# Largest dust particle levitated above a PECVD electrode

A sphere of radius $a$ and density $\rho$, charged to a surface potential of magnitude $U$, can float in the sheath above a horizontal electrode if its radius stays below

$$a_m=\sqrt{\frac{3\varepsilon_0 U E_0}{\rho g}} ,$$

where $E_0$ is the largest time-averaged field in the sheath and $g$ is the gravitational acceleration. The charge grows as $a$ and the weight as $a^3$, so weight wins at large radius. The derivation below also gives the floating height and the small correction for a sphere that must clear the electrode surface.

## Premises and conventions

**Geometry.** The electrode is the plane $z=0$, with $z$ pointing upward. The sheath fills $0<z<s$. The plasma lies above it, and its time-averaged field is zero.

**Field.** The time-averaged potential of the electrode is lower than that of the plasma by $V>0$. The field therefore points down, and we write its vertical component as $E_z(z)=-E(z)$ with $E(z)\ge 0$. The time-averaged net charge density in the sheath is uniform.

**Particle.** The sphere is solid and carries a uniform, negative surface charge $Q$. This charge alone produces the potential $-U$ at the surface, with zero potential far away. The value of $U$ is constant in time and the same for all radii and heights considered.

**Size.** The radius is small compared with the screening length $\lambda$ of the surrounding plasma, and $2a_m<s$.

**Forces.** The balance contains the force of the sheath field on $Q$ and the weight. Ion drag, gas drag, thermophoresis, buoyancy, the force on the induced dipole and the image charge of the particle in the electrode are left out.

## Step 1: the sheath field

Let $\eta$ be the uniform net charge density in the sheath. Gauss's law in one dimension reads

$$\frac{dE_z}{dz}=\frac{\eta}{\varepsilon_0}.$$

The right-hand side is constant, so $E_z$ is linear in $z$. It vanishes at $z=s$. Calling its magnitude at the electrode $E_0$, we get

$$E_z(z)=-E_0\left(1-\frac{z}{s}\right),\qquad E(z)=E_0\left(1-\frac{z}{s}\right),\qquad \eta=\frac{\varepsilon_0E_0}{s}.$$

The magnitude is largest at the electrode and decreases upward. Its integral over the sheath is the voltage drop:

$$V=\int_0^s E_0\left(1-\frac{z}{s}\right)dz=\frac{E_0s}{2}
\quad\Longrightarrow\quad E_0=2\,\frac{V}{s}.$$

Thus $E_0$ is twice the mean field $V/s$.

## Step 2: the charge on the particle

A uniformly charged sphere has a spherically symmetric potential. Without screening, the solution of Laplace's equation that equals $-U$ at $r=a$ and vanishes far away is

$$\Phi(r)=-U\,\frac{a}{r},\qquad r\ge a.$$

Here $r$ is the distance from the centre of the particle. The radial field at the surface is

$$E_r(a)=-\left.\frac{d\Phi}{dr}\right|_{r=a}=-\frac{U}{a}.$$

Gauss's law on a sphere just outside the surface gives the charge:

$$Q=4\pi a^2\varepsilon_0E_r(a)=-4\pi\varepsilon_0aU.$$

To see where the premise $a\ll\lambda$ enters, replace the potential by the screened form

$$\Phi_\lambda(r)=-U\,\frac{a}{r}\,e^{-(r-a)/\lambda},$$

which satisfies $\nabla^2\Phi_\lambda=\Phi_\lambda/\lambda^2$ and has the same surface value. Its radial derivative at the surface is $U/a+U/\lambda$, and Gauss's law now gives

$$Q_\lambda=-4\pi\varepsilon_0aU\left(1+\frac{a}{\lambda}\right).$$

Screening at fixed $U$ and $a$ therefore raises the magnitude of the charge by the fraction $a/\lambda$. Under the size premise we keep the leading term, $|Q|=4\pi\varepsilon_0aU$.

## Step 3: the force on a sphere of finite size

The field differs between the top and the bottom of the sphere, so the force has to be summed over the surface. Let the centre be at height $z$, and let $\theta$ be the angle from the upward vertical. A surface ring at $\theta$ lies at height $z+a\cos\theta$ and carries the fraction $\tfrac12\sin\theta\,d\theta$ of the charge. If the whole sphere lies inside the sheath,

$$F_E=Q\int_0^\pi E_z(z+a\cos\theta)\,\frac{\sin\theta}{2}\,d\theta
=-QE_0\int_0^\pi\left(1-\frac{z+a\cos\theta}{s}\right)\frac{\sin\theta}{2}\,d\theta.$$

The term with $\cos\theta$ integrates to zero, and the remaining weight integrates to one. Since $-Q=|Q|$,

$$F_E=|Q|E_0\left(1-\frac{z}{s}\right)=|Q|E(z).$$

The force is upward and equals the charge magnitude times the field magnitude at the centre. The particle's own symmetric field adds no net force on it.

## Step 4: the force balance and the largest radius

The mass of the solid sphere is

$$m=\int_0^a4\pi r^2\rho\,dr=\frac{4\pi}{3}\rho a^3.$$

At rest, the upward electric force equals the weight:

$$4\pi\varepsilon_0aU\,E(z)=\frac{4\pi}{3}\rho a^3g.$$

Dividing by $4\pi a/3$, which is positive, leaves

$$\rho g a^2=3\varepsilon_0U\,E(z)
\quad\Longrightarrow\quad
a^2=\frac{3\varepsilon_0UE(z)}{\rho g}.$$

Each field value thus supports one radius. Because $E(z)\le E_0$, no balance exists for a radius above

$$\boxed{a_m=\sqrt{\frac{3\varepsilon_0UE_0}{\rho g}}=\sqrt{\frac{6\varepsilon_0UV}{\rho gs}}}$$

The second form uses $V=E_0s/2$ from Step 1. Inserting the mean field $V/s$ in place of $E_0$ would make the radius too small by a factor $\sqrt2$.

For $a>a_m$ the upward force is smaller than the weight everywhere in the sheath. With the centre at height $z$ and the sphere inside the sheath, the upward acceleration is

$$\frac{|Q|E(z)}{m}-g=g\left[\frac{a_m^2}{a^2}\left(1-\frac{z}{s}\right)-1\right],$$

which is negative for every such $z$ if $a>a_m$. The particle falls to the electrode.

## Step 5: the floating height and its stability

For $a<a_m$, setting the bracket above to zero gives the resting height

$$z_{eq}=s\left(1-\frac{a^2}{a_m^2}\right).$$

Heavier particles of the same density float lower. If deposition increases $a$ slowly enough for the forces to stay balanced, the particle sinks through the sheath at the rate

$$\frac{dz_{eq}}{dt}=-\frac{2sa}{a_m^2}\,\frac{da}{dt}.$$

The height formula requires the top of the sphere to lie inside the sheath, $z_{eq}+a\le s$, which means $a\ge a_m^2/s$. A smaller sphere also has a resting place. With its centre at $s-a$, the mean field over its surface is $E_0a/s$, more than the required $E_0a^2/a_m^2$. With its centre at $s+a$, the mean field is zero. The mean field varies continuously in between, so a balance exists near the sheath edge.

To test stability inside the sheath, displace the particle by $\zeta$ from $z_{eq}$. The acceleration formula of Step 4 is linear in height and gives

$$\frac{d^2\zeta}{dt^2}=-\omega_0^2\zeta,\qquad
\omega_0^2=\frac{g}{s}\,\frac{a_m^2}{a^2}.$$

The coefficient $\omega_0^2$ is positive. A particle moved up enters a weaker field and is pulled back by its weight. A particle moved down enters a stronger field and is pushed back up. The resting height is stable against vertical displacement. At the limiting radius, $\omega_0^2$ tends to $g/s$.

## Step 6: clearing the electrode

The formula $z_{eq}=0$ at $a=a_m$ places the centre of the sphere on the electrode plane. A real sphere touches the electrode earlier, when its centre is at height $a$. Within the stated premises, the touching radius $a_c$ follows from $z_{eq}=a$:

$$s\left(1-\frac{a_c^2}{a_m^2}\right)=a_c.$$

With $x=a_c/a_m$ and $\beta=a_m/(2s)$ this becomes

$$x^2+2\beta x-1=0.$$

The product of the two roots is $-1$, so one root is positive:

$$a_c=a_m\left(\sqrt{1+\beta^2}-\beta\right).$$

The clearance $z_{eq}-a$ decreases as $a$ grows, so particles with $a<a_c$ float free of the surface. Expanding in $\beta$ gives $a_c\simeq a_m[1-a_m/(2s)]$. The radius $a_m$ is thus the limit to leading order in $a_m/s$, and $a_c$ is its value with the finite size included.

## Step 7: why the time-averaged field suffices

In a radio-frequency discharge the field magnitude at the particle has an oscillating part. Let this part be $E_1\cos\omega t$, with $E_1$ constant over the particle's excursion and $\omega>\omega_0$. The displacement obeys

$$\frac{d^2\zeta}{dt^2}+\omega_0^2\zeta=\frac{|Q|E_1}{m}\cos\omega t.$$

Trying a solution proportional to $\cos\omega t$ gives the steady response

$$\zeta(t)=-\frac{|Q|E_1}{m(\omega^2-\omega_0^2)}\cos\omega t.$$

For a floating particle, the force balance fixes $|Q|/m=g/E(z_{eq})$. The amplitude is therefore

$$\zeta_1=\frac{E_1}{E(z_{eq})}\,\frac{g}{\omega^2-\omega_0^2}.$$

If $\zeta_1$ is small compared with $a$ and $s$, the particle samples the field at one height, and the oscillating force averages to zero over a cycle.

## How the limit responds to the process

At fixed $\rho$ and $g$, the limit depends on the product $UE_0$:

- Reducing the field to a fraction $f$ of its value, with $U$ unchanged, changes the limit to $\sqrt f\,a_m$. Particles with radii between $\sqrt f\,a_m$ and $a_m$ lose their support.
- Doubling the sheath voltage at fixed $s$ and $U$ raises the limit by $\sqrt2$.
- Doubling the sheath thickness at fixed $V$ and $U$ lowers the limit by $\sqrt2$, because the field at the electrode is halved.
- A porous sphere with half the mean density has a limit larger by $\sqrt2$ at the same $U$ and $E_0$.

## Illustration: silica dust in a TEOS–oxygen plasma

Take a model of a TEOS–oxygen discharge with silica spheres floating above the lower electrode. The material and the gas enter through the following parameters.

| Quantity | Value | Status |
|---|---|---|
| Particle density $\rho$ | 2200 kg/m³ | assumed |
| Surface potential magnitude $U$ | 5 V | assumed |
| Mean sheath voltage $V$ | 100 V | assumed |
| Sheath thickness $s$ | 5 mm | assumed |
| Screening length $\lambda$ | 0.2 mm | assumed |
| Gravitational acceleration $g$ | 9.81 m/s² | given |
| Drive frequency $\omega/2\pi$ | 13.56 MHz | given |

**Field.** The field $E_0$ at the electrode is twice the mean field $V/s$, which gives 40000 V/m.

**Largest radius.** The boxed formula gives $a_m$ = 15.69 µm, a diameter of 31.38 µm. Requiring the sphere to clear the electrode changes the radius to $a_c$ = 15.66 µm.

**Force check.** At radius $a_m$ the particle carries 5.45 × 10⁴ elementary charges. The electric force at field $E_0$ is 3.49 × 10⁻¹⁰ N, and the weight is 3.49 × 10⁻¹⁰ N.

**Heights.** Smaller particles of the same model float as follows. The height is that of the centre above the electrode.

| Radius | Radius (µm) | Height (mm) | Elementary charges |
|---|---|---|---|
| $a_m/4$ | 3.92 | 4.69 | 1.36 × 10⁴ |
| $a_m/2$ | 7.84 | 3.75 | 2.72 × 10⁴ |
| $3a_m/4$ | 11.8 | 2.19 | 4.09 × 10⁴ |
| $a_c$ | 15.7 | 0.0157 | 5.44 × 10⁴ |

**Premises checked within the model.** The ratio $a_m/\lambda$ is 7.84 percent, which is the fraction by which screening would raise the charge at this radius and fixed $U$. The diameter $2a_m$ is smaller than the sheath thickness. For an oscillating field with $E_1=E(z_{eq})$, the amplitude $\zeta_1$ at the limiting radius is 1.35 × 10⁻¹⁵ m, smaller than the particle radius. The free vertical oscillation there has a frequency of 7.05 Hz, below the drive frequency.

In this model, silica spheres with radii up to about 15.7 µm float above the electrode, and larger ones fall onto it.

The force on a silica sphere is plotted against its radius, with $\rho$ = 2200 kg/m³, $U$ = 5 V and $E_0$ = 40000 V/m held fixed. The electric force at field $E_0$ grows linearly and the weight as the cube of the radius, so the two curves cross at $a_m$, and beyond it the weight is larger. At field $E_0/2$, halfway up the sheath, the crossing lies at the smaller radius of 11.1 µm.

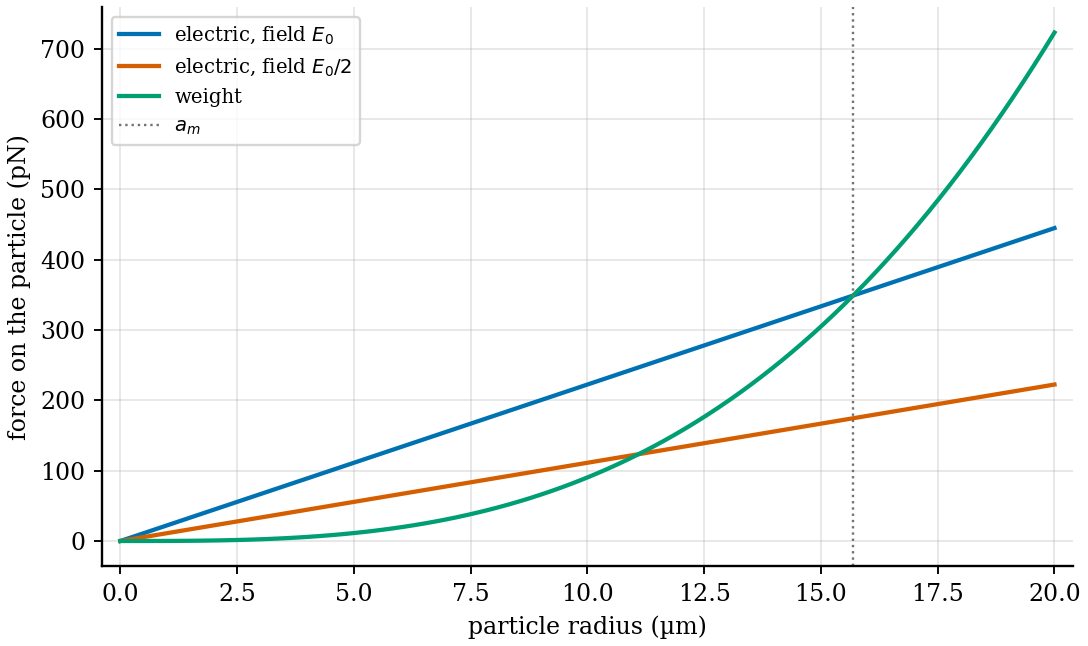

